# How frequency sets the density of a stochastically heated capacitive discharge

## The model and its conventions

A plasma lies between two equal, parallel electrodes, $a$ at $x=0$ and $b$ at $x=d$. All quantities depend on $x$ and time alone, and the following premises hold throughout.

- The ions have a uniform density $n$ from electrode to electrode, constant during the rf cycle.
- The electrons form a column of density $n$ with sharp edges. It leaves electron-free sheaths of thickness $s_a(t)$ and $s_b(t)$.
- For the sheath calculation the field inside the column is set to zero, and the ion current is left out of the rf current.
- Each sheath shrinks to zero thickness once per cycle.

The elementary charge is $e>0$, the electron mass $m$, the ion mass $M$. The electron temperature $T_e$ and all energies written $\mathcal E$ are in volts, so that $eT_e$ is an energy. Three speeds occur:

$$v_t=\sqrt{\frac{eT_e}{m}},\qquad v_e=\sqrt{\frac{8eT_e}{\pi m}},\qquad u_B=\sqrt{\frac{eT_e}{M}} .$$

They are the thermal speed of one velocity component, the mean electron speed and the Bohm speed. The symbol $V_1$ is the amplitude of the rf voltage across the two sheaths in series. Problem 7 adds the voltage across the column.

The goal is a formula for $n$ in terms of $\omega$ and $V_1$. The route is: current, voltage, heating, loss, balance.

## Problem 1: How far does the sheath edge move?

A current density $J=J_1\cos\omega t$ flows from $a$ to $b$. Find $s_a(t)$, $s_b(t)$ and the relation between $J_1$ and the mean sheath thickness $s_0$.

**Predict first.** When sheath $a$ grows, what does sheath $b$ do?

### Solution

In sheath $a$ the charge density is $en$. Gauss's law with zero field at the column edge gives

$$E(x,t)=\frac{en}{\varepsilon_0}\,(x-s_a),\qquad 0<x<s_a .$$

No electrons are present there, so the rf current is displacement current:

$$J=\varepsilon_0\frac{\partial E}{\partial t}=-en\frac{ds_a}{dt}.$$

In sheath $b$ the field is $E=en(x-d+s_b)/\varepsilon_0$, which gives $J=+en\,ds_b/dt$. The same current crosses both sheaths, hence $ds_b/dt=-ds_a/dt$. Sheath $b$ shrinks by the amount that sheath $a$ grows, and the column moves as a rigid block of constant length $l$.

Integration, with a minimum thickness of zero, yields

$$s_a=s_0(1-\sin\omega t),\qquad s_b=s_0(1+\sin\omega t),\qquad J_1=en\omega s_0 .$$

The edge velocity has the amplitude

$$u_0=\omega s_0=\frac{J_1}{en}.$$

## Problem 2: Which voltage drives this motion?

Find the voltage across the two sheaths in series, and express $J_1^2$ through $V_1$.

**Predict first.** The voltage of one sheath is quadratic in its thickness, so it contains a component at $2\omega$. Does that component survive in the sum?

### Solution

The column lies above electrode $a$ by

$$-\int_0^{s_a}E\,dx=\frac{en\,s_a^2}{2\varepsilon_0},$$

and above electrode $b$ by $en\,s_b^2/(2\varepsilon_0)$. The potential of $a$ relative to $b$ is the difference:

$$V=\frac{en}{2\varepsilon_0}\left(s_b^2-s_a^2\right)=\frac{en}{2\varepsilon_0}\,(s_b+s_a)(s_b-s_a).$$

The first bracket is the constant $2s_0$, and the second is $2s_0\sin\omega t$. The component at $2\omega$ cancels:

$$V=V_1\sin\omega t,\qquad V_1=\frac{2en s_0^2}{\varepsilon_0}.$$

Substituting $s_0^2=\varepsilon_0V_1/(2en)$ in $J_1^2=e^2n^2\omega^2s_0^2$ gives

$$J_1^2=\tfrac12\,en\,\varepsilon_0\omega^2V_1 .$$

At fixed $V_1$, the squared current is proportional to the density. This factor of $n$ decides the outcome of Problem 5.

## Problem 3: How much power does one moving edge deliver?

Treat the edge as a reflecting wall that moves with $u_s=u_0\cos\omega t$, counted positive in the direction from the column to the electrode. The phase is free, because a cycle average follows. Let $u$ be the electron velocity component in the same direction. The incident electrons are assumed to have, at each instant, the nondrifting Maxwellian

$$f(u)=\frac{n}{\sqrt{2\pi}\,v_t}\,e^{-u^2/2v_t^2}.$$

Find the cycle-averaged power $S$ per unit area for $u_0\ll v_t$.

**Predict first.** An advancing edge speeds electrons up, and a receding edge slows them down. Why does the average not vanish?

### Solution

Reflection reverses the velocity in the frame of the edge, so $u$ becomes $2u_s-u$. The energy gain of one electron is

$$\tfrac12m\left[(2u_s-u)^2-u^2\right]=-2m\,u_s(u-u_s).$$

Electrons in the interval $du$ strike unit area of the edge at the rate $(u-u_s)f\,du$, provided that $u>u_s$. The instantaneous power is therefore

$$-2m\,u_s\,G(u_s),\qquad G(u_s)=\int_{u_s}^{\infty}(u-u_s)^2f(u)\,du .$$

Now expand $G$ about $u_s=0$. Its derivatives there are

$$G(0)=\tfrac12nv_t^2,\quad G'(0)=-2\int_0^\infty uf\,du=-\tfrac12nv_e,\quad G''(0)=n,\quad G'''(0)=-2f(0).$$

The term with $G(0)$ is odd in $u_s$ after multiplication by $u_s$, and its average is zero. The term with $G'(0)$ is even after this multiplication and survives. For an edge that advances into the column, $u_s<0$, the factor $u-u_s$ is larger at given $u$ than for a receding one. This factor enters twice, in the rate of collisions and in the size of the energy change per electron, so the gains outweigh the losses. With $\langle u_s^2\rangle=u_0^2/2$,

$$S=\tfrac12\,m\,n\,v_e\,u_0^2=\frac{m\,v_e\,J_1^2}{2e^2n}.$$

The next correction follows from $G'''(0)$, $\langle u_s^4\rangle=3u_0^4/8$ and $f(0)=nv_e/(4v_t^2)$. It multiplies $S$ by

$$1+\frac{u_0^2}{8v_t^2}.$$

**Pause and test the premise.** What happens if the incident Maxwellian drifts with the edge velocity?

Replace $f(u)$ by $f(u-u_s)$. The substitution $w=u-u_s$ turns $G$ into the constant $nv_t^2/2$, and the average of $-2mu_sG$ is zero. A uniform column that carries the current as electron drift moves with just this velocity. The nondrifting incident distribution is thus an independent closure of the model, and the heating formula rests on it.

## Problem 4: What does the loss of one electron–ion pair cost?

Ions leave the column at each side with flux $nu_B$. In the steady state electrons leave with the same mean flux. Let $\mathcal E_c$ be the energy that electrons spend in collisions per pair created. Work done by the sheath field on departing electrons and ions is kept in a separate account, supplied by the rf source. Find the electron power loss per unit electrode area for both sides together.

**Predict first.** The mean kinetic energy in a Maxwellian gas is $\tfrac32eT_e$. Do the electrons that arrive at a wall carry more or less?

### Solution

Fast electrons arrive more often, so the velocity component along $x$ must be weighted with the flux:

$$\frac{\int_0^\infty \tfrac12mu^2\,u f\,du}{\int_0^\infty u f\,du}=m v_t^2=eT_e .$$

The two transverse components contribute $\tfrac12eT_e$ each. An arriving electron carries $2eT_e$, which is more than $\tfrac32eT_e$.

A retarding barrier $\phi$, constant during the crossing, does not change this value. An electron that passes it reaches the wall with $w^2=u^2-2e\phi/m$, so $u\,du=w\,dw$. The flux at the wall is then weighted by $w\,e^{-w^2/2v_t^2}$, with a constant prefactor $e^{-e\phi/(mv_t^2)}$ that cancels in the mean.

Each lost pair therefore costs the electrons $e(\mathcal E_c+2T_e)$. For two sides,

$$S_{\text{loss}}=2\,e\,n\,u_B\,(\mathcal E_c+2T_e).$$

## Problem 5: What density balances heating and loss?

Let the two sheaths supply all the electron heating. Find $n$ at fixed $V_1$, and compare with the case of fixed $J_1$.

**Predict first.** Write the total heating $2S$ in terms of $V_1$. Which power of $n$ remains?

### Solution

Problems 2 and 3 combine to

$$2S=\frac{m v_e}{e^2n}\cdot\frac{en\,\varepsilon_0\omega^2V_1}{2}=\frac{m v_e\varepsilon_0\omega^2V_1}{2e}.$$

The density has cancelled. The loss is proportional to $n$, so at given $T_e$ the balance $2S=S_{\text{loss}}$ has one solution:

$$\boxed{\,n=\frac{m\,v_e\,\varepsilon_0\,\omega^2\,V_1}{4e^2u_B(\mathcal E_c+2T_e)}\,}$$

The ratio of the two speeds contains masses alone, $v_e/u_B=\sqrt{8M/(\pi m)}$. At fixed $T_e$ and $\mathcal E_c$, the density is proportional to $\omega^2V_1$.

**Predict again.** If $n$ rises as $\omega^2$, how does the edge velocity $u_0=\omega s_0$ respond?

Insert the density in $u_0^2=\omega^2\varepsilon_0V_1/(2en)$:

$$u_0^2=\frac{2e}{m}\,\frac{u_B}{v_e}\,(\mathcal E_c+2T_e).$$

Frequency and voltage have both dropped out. The sheath thickness then varies as $s_0=u_0/\omega\propto1/\omega$, and the current as $J_1=enu_0\propto\omega^2V_1$.

At fixed current the balance reads $mv_eJ_1^2/(e^2n)=2enu_B(\mathcal E_c+2T_e)$, with the solution

$$n=J_1\sqrt{\frac{m v_e}{2e^3u_B(\mathcal E_c+2T_e)}} .$$

No frequency appears here. The factor $\omega^2$ enters through the relation between current and voltage.

## Problem 6: Where does the pressure enter?

The reactor contains argon at 10 mTorr, with ions of mass 39.95 amu. Take an assumed gas temperature of 300 K and an assumed column length $l$ of 2 cm. The ionization rate coefficient is modelled by

$$K_{iz}=K_0\,e^{-\mathcal E_{iz}/T_e},$$

with assumed parameters $K_0$ = 5 × 10⁻¹⁴ m³/s and $\mathcal E_{iz}$ = 17 V. Find $T_e$ for $T_e<2\mathcal E_{iz}$.

**Predict first.** Does a change of the rf voltage change $T_e$?

### Solution

Pairs are created in the column and lost at its two sides. With the gas density $n_g=p/(k_BT_g)$, the balance per unit area is

$$n\,n_gK_{iz}\,l=2nu_B\quad\Longrightarrow\quad n_gK_0\,l\,e^{-\mathcal E_{iz}/T_e}=2\sqrt{\frac{eT_e}{M}} .$$

The plasma density cancels, and neither $V_1$ nor $\omega$ is present. At fixed gas density and length, the rf voltage leaves $T_e$ unchanged.

Let $r$ be the ratio of creation to loss. Then

$$\frac{d\ln r}{dT_e}=\frac{\mathcal E_{iz}}{T_e^2}-\frac1{2T_e},$$

which is positive for $T_e<2\mathcal E_{iz}$. The balance $r=1$ can thus be met at most once in this range. The gas density is 3.22 × 10²⁰ m⁻³, and the numerical solution is $T_e$ = 4.35 V.

Since $r$ is proportional to $n_g$, a higher pressure lowers $T_e$ on this branch. At constant $\mathcal E_c$ the boxed formula then gives a higher density, because $\mathcal E_c+2T_e$ has decreased.

## Problem 7: Apply the result to the argon reactor

The reactor runs at 60 MHz, and 100 V is the amplitude $V_1$ across the sheath pair. Use $T_e$ from Problem 6 and an assumed constant collisional energy $\mathcal E_c$ of 50 V.

1. Find the density, the mean sheath thickness and the current amplitude. Repeat for half and for twice the frequency at the same $V_1$.
2. Evaluate the expansion parameter of Problem 3 and the sharpness of the column edge.
3. Find the voltage amplitude between the electrodes for a column without collisions.
4. Add collisional heating in the column, with an assumed momentum-transfer rate coefficient $K_m$ of 10⁻¹³ m³/s. Does the frequency scaling change?

**Predict first.** By which factors do $n$, $s_0$ and $J_1$ change when the frequency doubles?

### Solution

**1. Density and scaling.** The boxed formula gives $n$ = 8.19 × 10¹⁵ m⁻³. Then $s_0=\sqrt{\varepsilon_0V_1/(2en)}$ and $J_1=en\omega s_0$ supply the remaining columns. Doubling the frequency multiplies $n$ by 4, $s_0$ by $\tfrac12$ and $J_1$ by 4.

| Frequency (MHz) | $n$ (m⁻³) | $s_0$ (mm) | $J_1$ (A/m²) |
|---|---|---|---|
| 30 | 2.05 × 10¹⁵ | 1.16 | 71.8 |
| 60 | 8.19 × 10¹⁵ | 0.581 | 287 |
| 120 | 3.28 × 10¹⁶ | 0.290 | 1150 |

At 60 MHz the two sheaths heat the electrons with 500 W/m² in total. The loss formula returns the same power.

Frequency runs from 30 to 120 MHz in the plot of the density $n$ for sheath heating alone, with $V_1$ = 100 V held fixed on the curve and $J_1$ = 287 A/m² on the horizontal line; $T_e$ and $\mathcal E_c$ are the same for both. At fixed voltage the density rises as $\omega^2$, whereas at fixed current it does not change. The two meet at 60 MHz, where the fixed voltage drives just this current.

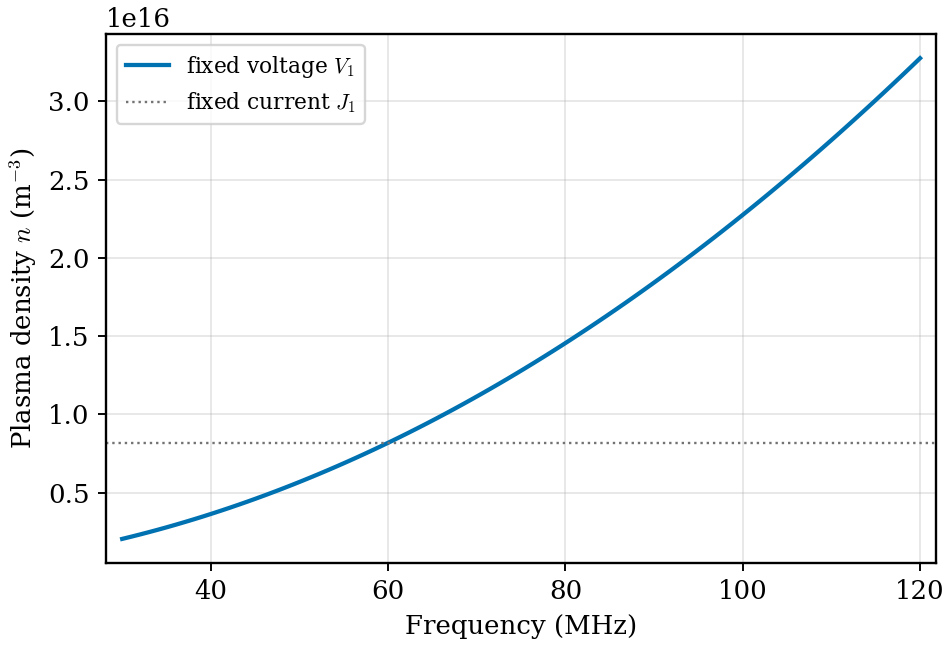

**2. Expansion and edge.** The velocity ratio $u_0/v_t$ is 0.250. Numerical integration of the full expression $-2mu_sG(u_s)$ over a cycle gives 1.0078 times the leading result for $S$. The expansion with its first correction gives 1.0078. Since $u_0$ is independent of $\omega$ and $V_1$, this correction leaves the scaling intact.

The sharp edge is a premise about the Debye length $\lambda_D=\sqrt{\varepsilon_0T_e/(en)}$. Here $\lambda_D/s_0$ is 0.295. The ratio equals $\sqrt{2T_e/V_1}$, so it falls with rising voltage and does not depend on frequency.

**3. Voltage between the electrodes.** Electron inertia requires a field in the column. With the column velocity $ds_a/dt=-\omega s_0\cos\omega t$, Newton's law gives

$$E=-\frac me\frac{d^2s_a}{dt^2}=-\frac{m\omega^2s_0}{e}\sin\omega t .$$

Its integral over the length $l$ opposes the sheath voltage. To this order the amplitude between the electrodes is

$$V_{\text{el}}=V_1-\frac{m\omega^2s_0l}{e},$$

with a column term of 9.39 V and $V_{\text{el}}$ = 90.6 V. Because $s_0\propto1/\omega$, the column term grows in proportion to $\omega$. The scaling $n\propto\omega^2$ therefore refers to a fixed voltage across the sheath pair.

**4. Collisional heating.** Let $\nu=n_gK_m$ be the momentum-transfer frequency. The resistivity of the column is $m\nu/(e^2n)$, and its cycle-averaged heating per unit area is

$$S_{\text{col}}=\frac{J_1^2}{2}\,\frac{m\nu l}{e^2n}=2S\,\chi,\qquad \chi=\frac{\nu l}{2v_e}.$$

For this model $\chi$ is 0.231. At fixed $V_1$ the relation $J_1^2\propto n\omega^2V_1$ still holds, so the total heating $2S(1+\chi)$ remains independent of $n$. The balance becomes

$$n_{\text{tot}}=(1+\chi)\,\frac{m v_e\varepsilon_0\omega^2V_1}{4e^2u_B(\mathcal E_c+2T_e)},$$

which gives 1.01 × 10¹⁶ m⁻³. The factor $1+\chi$ contains no frequency, and the density keeps its proportionality to $\omega^2V_1$. With sheath heating alone, the model density is 8.19 × 10¹⁵ m⁻³.